# Forming by a completed column: a cell model of slope, thickness and area

An insulating film of thickness $t_{ox}$ and area $A$ lies between two metal electrodes. A constant voltage creates defects in it, and the film forms when defects connect the electrodes. The aim is the distribution of forming times, and from it the dependence of forming time and forming voltage on thickness and area. At each **Predict** line, cover what follows and write down your own answer first.

## 1. Premises

1. The film is divided into cubic cells of edge $a$. A vertical column holds $n=t_{ox}/a$ cells, a whole number, and the film holds $N=A/a^2$ columns, with $N>1$.
2. At time $t$ after the voltage is switched on, each cell is defective with the same probability $p(t)$, independently of all other cells.
3. A defective cell stays defective.
4. The film has formed when at least one column consists entirely of defective cells. Paths with sideways steps are not counted.
5. The probability grows as a power of time,
$$p(t)=c\,t^{\alpha}=\left(\frac{t}{\tau}\right)^{\alpha},\qquad c=\tau^{-\alpha},\qquad 0<t<\tau,\quad \alpha>0 .$$

The time $\tau$ is the one at which $p$ would reach 1. The restriction $t<\tau$ keeps $p$ below 1.

Let $F(t)$ be the probability that the film has formed by time $t$. By premise 3 a completed column stays complete, so $F(t)$ equals the probability that the film contains a complete column at time $t$. The state at one instant is all we need.

## 2. From one cell to one column

**Predict:** what is the probability $x$ that a given column is complete?

All $n$ cells must be defective, and they are independent. The probabilities multiply:
$$x=p^{n}.$$

## 3. From one column to the film

**Predict:** should you add the probabilities of the $N$ columns, or multiply something?

Adding would count a film with two complete columns twice. Ask for survival instead. The film has not formed if every column is incomplete. One column is incomplete with probability $1-x$. Different columns share no cells, so they are independent, and
$$1-F=(1-p^{n})^{N}. \tag{1}$$

Check this by counting a tiny film with two columns of two cells each. Two defects complete a column in 2 arrangements. Three defects do so in all 4 arrangements, and four defects in the single arrangement there is. Hence
$$F=2p^2(1-p)^2+4p^3(1-p)+p^4=2p^2-p^4=1-(1-p^2)^2,$$
in agreement with (1) for $n=N=2$.

## 4. Opening up the double logarithm

Define
$$H=-\ln(1-F),\qquad W=\ln H=\ln\left[-\ln(1-F)\right].$$
From (1),
$$H=-N\ln(1-x). \tag{2}$$

**Predict:** if $x$ is small, what does $W$ become?

A first guess is $-\ln(1-x)\approx x$, which gives $W\approx\ln N+n\ln p$. Let us find how far this can be off. Write $h=H/N=-\ln(1-x)$ as an integral:
$$h=\int_0^x\frac{du}{1-u}.$$
Between the limits the integrand lies between $1$ and $1/(1-x)$. Therefore
$$x<h<\frac{x}{1-x}.$$
Take logarithms and subtract $\ln x$:
$$0<\ln h-\ln x<-\ln(1-x)=h .$$
Since $W=\ln N+\ln h$ and $\ln x=n\ln p$,
$$0<W-\left(\ln N+n\ln p\right)<\frac{H}{N}. \tag{3}$$

The error of the first guess is smaller than $H/N$. The further condition for what follows is thus $H\ll N$. Under it, inserting premise 5 gives
$$W\simeq\ln N+n\ln c+\alpha n\ln t=\ln N+\alpha n\ln\frac{t}{\tau}. \tag{4}$$
In the middle expression, $c$ and $t$ stand for their numerical values in one common unit of time. The last expression needs no such convention.

## 5. Reading off the Weibull slope

The Weibull distribution with slope $\beta$ and scale $t_{63}$ is
$$F=1-\exp\left[-\left(\frac{t}{t_{63}}\right)^{\beta}\right],
\qquad\text{so}\qquad W=\beta\ln t-\beta\ln t_{63}.$$
At $t=t_{63}$ it has $F=1-1/e$, or 63.2 percent, and $W=0$.

**Predict:** compare this straight line with (4). Which property of the film sets its slope?

The coefficients of $\ln t$ must agree:
$$\boxed{\;\beta=\alpha n=\frac{\alpha\,t_{ox}}{a}\;} \tag{5}$$
The slope is proportional to thickness and does not contain the area. A thicker film needs more defects in one column, which raises the power of $t$ in $x=(t/\tau)^{\alpha n}$.

For the scale, set $W=0$ in (4):
$$\boxed{\;t_{63}=\tau N^{-1/\beta}=\tau\left(\frac{A}{a^2}\right)^{-a/(\alpha t_{ox})}\;} \tag{6}$$
Because $N>1$, this time is shorter than $\tau$, as premise 5 requires. At fixed $\tau$ it grows with thickness, because the negative exponent moves towards zero.

**Predict:** is the slope of the curve from (1), before any approximation, larger or smaller than $\beta$?

From $x=1-e^{-h}$ follows $dh/dx=1/(1-x)=e^{h}$. With $d\ln x/d\ln t=\alpha n=\beta$, the chain rule gives
$$\frac{dW}{d\ln t}=\frac{x}{h}\frac{dh}{dx}\,\beta=\beta\,\frac{e^{h}-1}{h}
=\beta\left(1+\frac{h}{2}+\frac{h^2}{6}+\dots\right).$$
All terms are positive, so the slope is larger than $\beta$. It tends to $\beta$ as $h=H/N\to0$, which is the condition already used.

## 6. Changing the area

Take two films that share $a$, $\alpha$, $\tau$ and $t_{ox}$ but have areas $A_1$ and $A_2>A_1$.

**Predict:** on a plot of $W$ against $\ln t$, in which direction does the curve move when the area grows, and by how much?

Equation (2) has the factor $N$ in front, and $x$ does not depend on area. At the same time $t$,
$$\frac{H_2}{H_1}=\frac{N_2}{N_1}=\frac{A_2}{A_1},\qquad W_2=W_1+\ln\frac{A_2}{A_1}.$$
The curve moves up by $\ln(A_2/A_1)$. This step did not use the small-$x$ approximation.

A straight line of slope $\beta$ that moves up by $\ln(A_2/A_1)$ also moves left by $\ln(A_2/A_1)/\beta$. Equation (6) says the same:
$$\boxed{\;\frac{t_{63}(A_2)}{t_{63}(A_1)}=\left(\frac{A_2}{A_1}\right)^{-1/\beta}\;} \tag{7}$$
The larger film forms earlier because it has more columns that can be completed. By (5), the ratio moves towards 1 as the film gets thicker.

## 7. From forming time to forming voltage

Now let the voltage set the pace of defect creation. Add a premise:

6. At constant voltage $V$, $\tau=\tau_0e^{-\gamma V}$ with $\gamma>0$, while $\alpha$ does not depend on $V$.

Define the forming voltage $V_f$ for a pulse of fixed duration $t_s$ by $t_{63}(V_f)=t_s$. At this voltage the fraction $1-1/e$ of nominally identical films forms within the pulse.

**Predict:** a larger film forms earlier at a given voltage. What happens to the voltage needed within a given time?

Insert premise 6 into (6) and take the logarithm:
$$\ln t_s=\ln\tau_0-\gamma V_f-\frac{1}{\beta}\ln N .$$
Solve for the voltage:
$$V_f=\frac{1}{\gamma}\left[\ln\frac{\tau_0}{t_s}-\frac{1}{\beta}\ln\frac{A}{a^2}\right]. \tag{8}$$
The voltage is positive if $\ln(\tau_0/t_s)>(\ln N)/\beta$. Subtract the values for two areas. The first term cancels, and so does $a^2$:
$$\boxed{\;V_f(A_1)-V_f(A_2)=\frac{\ln(A_2/A_1)}{\gamma\beta}\;} \tag{9}$$
The forming voltage falls when the area grows.

To compare thicknesses we must say how $\gamma$ depends on $t_{ox}$:

7. The voltage acts through the mean field $V/t_{ox}$, so $\gamma=g/t_{ox}$. The constants $g$, $\tau_0$, $\alpha$ and $a$ are the same for all thicknesses.

**Predict:** $\beta$ grows with thickness. Does the voltage shift (9) therefore shrink in a thicker film?

Multiply the two factors:
$$\gamma\beta=\frac{g}{t_{ox}}\,\frac{\alpha t_{ox}}{a}=\frac{\alpha g}{a}.$$
The thickness cancels. The thicker film has a smaller shift in $\ln t_{63}$, but it also needs more voltage for a given change in $\ln\tau$. Equation (8) becomes
$$\boxed{\;V_f=\frac{t_{ox}}{g}\ln\frac{\tau_0}{t_s}-\frac{a}{\alpha g}\ln\frac{A}{a^2}\;} \tag{10}$$
At fixed area and pulse duration this is a straight line in $t_{ox}$. Its slope does not depend on area, and its offset is negative. Dividing by $t_{ox}$ shows that the forming field $V_f/t_{ox}$ rises with thickness, because the subtracted term is divided by a larger length.

## 8. Numerical illustration

Consider HfO$_2$ films of 3, 5 and 10 nm between TiN electrodes, represented by the cell model. The model parameters are assumed: cell edge $a=$ 1 nm, exponent $\alpha=$ 0.4, field constant $g=$ 60 nm/V and prefactor $\tau_0=$ 10¹² s. The results are therefore those of the model. The pulse lasts $t_s=$ 0.001 s. The square devices have sides of 50 nm and 1000 nm, which gives $N_1=$ 2500 and $N_2=$ 1.00 × 10⁶ columns.

**Predict:** before reading the table, decide which entries change with area, and whether the voltage difference between the two areas changes from row to row.

Start with the 5 nm film. It has $n=$ 5 cells per column, so (5) gives $\beta=$ 2.00. The area ratio is 400, with logarithm 5.99. By (7) the larger device forms earlier by a factor of 20.0 at the same voltage. With $\gamma=g/t_{ox}=$ 12.0 V$^{-1}$, (9) gives a voltage shift of 0.250 V.

The same formulas give the other rows:

| $t_{ox}$ (nm) | $\beta$ | $t_{63}/\tau$, small | $t_{63}/\tau$, large | $V_f$ (V), small | $V_f$ (V), large |
|---|---|---|---|---|---|
| 3 | 1.20 | 0.00147 | 1.00 × 10⁻⁵ | 1.40 | 1.15 |
| 5 | 2.00 | 0.0200 | 0.00100 | 2.55 | 2.30 |
| 10 | 4.00 | 0.141 | 0.0316 | 5.43 | 5.18 |

The slope $\beta$ changes with thickness and not with area. The time ratio between the two areas falls from 147 in the thinnest film to 4.47 in the thickest, while the voltage difference is 0.250 V in each row.

The thicker film has the steeper lines, and the larger area lifts the line by the same amount at both thicknesses, yet shifts its crossing with $W=0$ less in the thicker film. Plotted is $W$ from (1), without the small-$x$ approximation, against $t/\tau$ for the 5 and 10 nm films with device sides of 50 and 1000 nm, at fixed $a=$ 1 nm and $\alpha=$ 0.4.

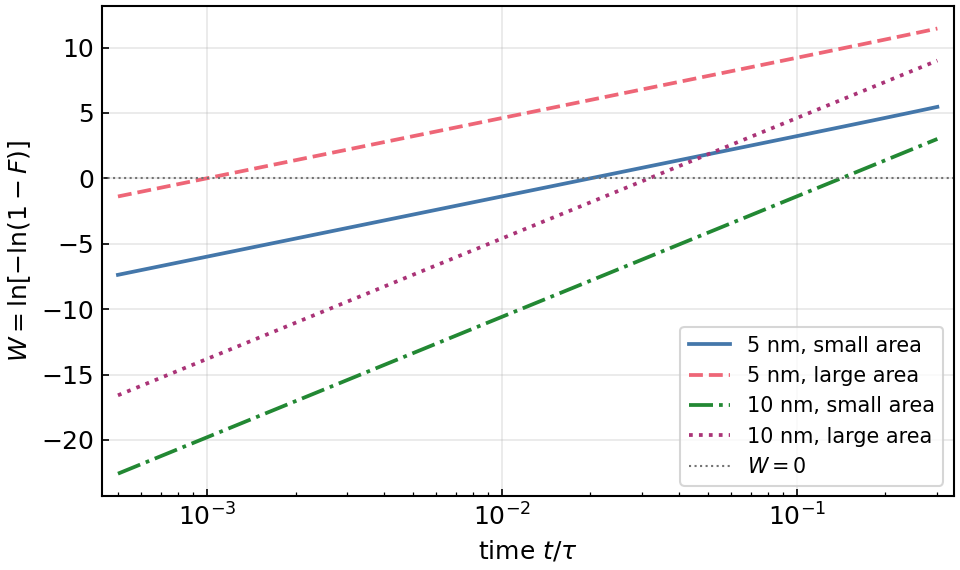

Finally, test the straight-line law (4) on these numbers. At $t_{63}$ we have $H=1$, so by (3) its error in $W$ is below $1/N_1=$ 4.00 × 10⁻⁴ for the small device. Solving (1) numerically for the voltage at which $F=1-1/e$, without the approximation, gives 2.552 V for the small 5 nm device, against 2.552 V from (10).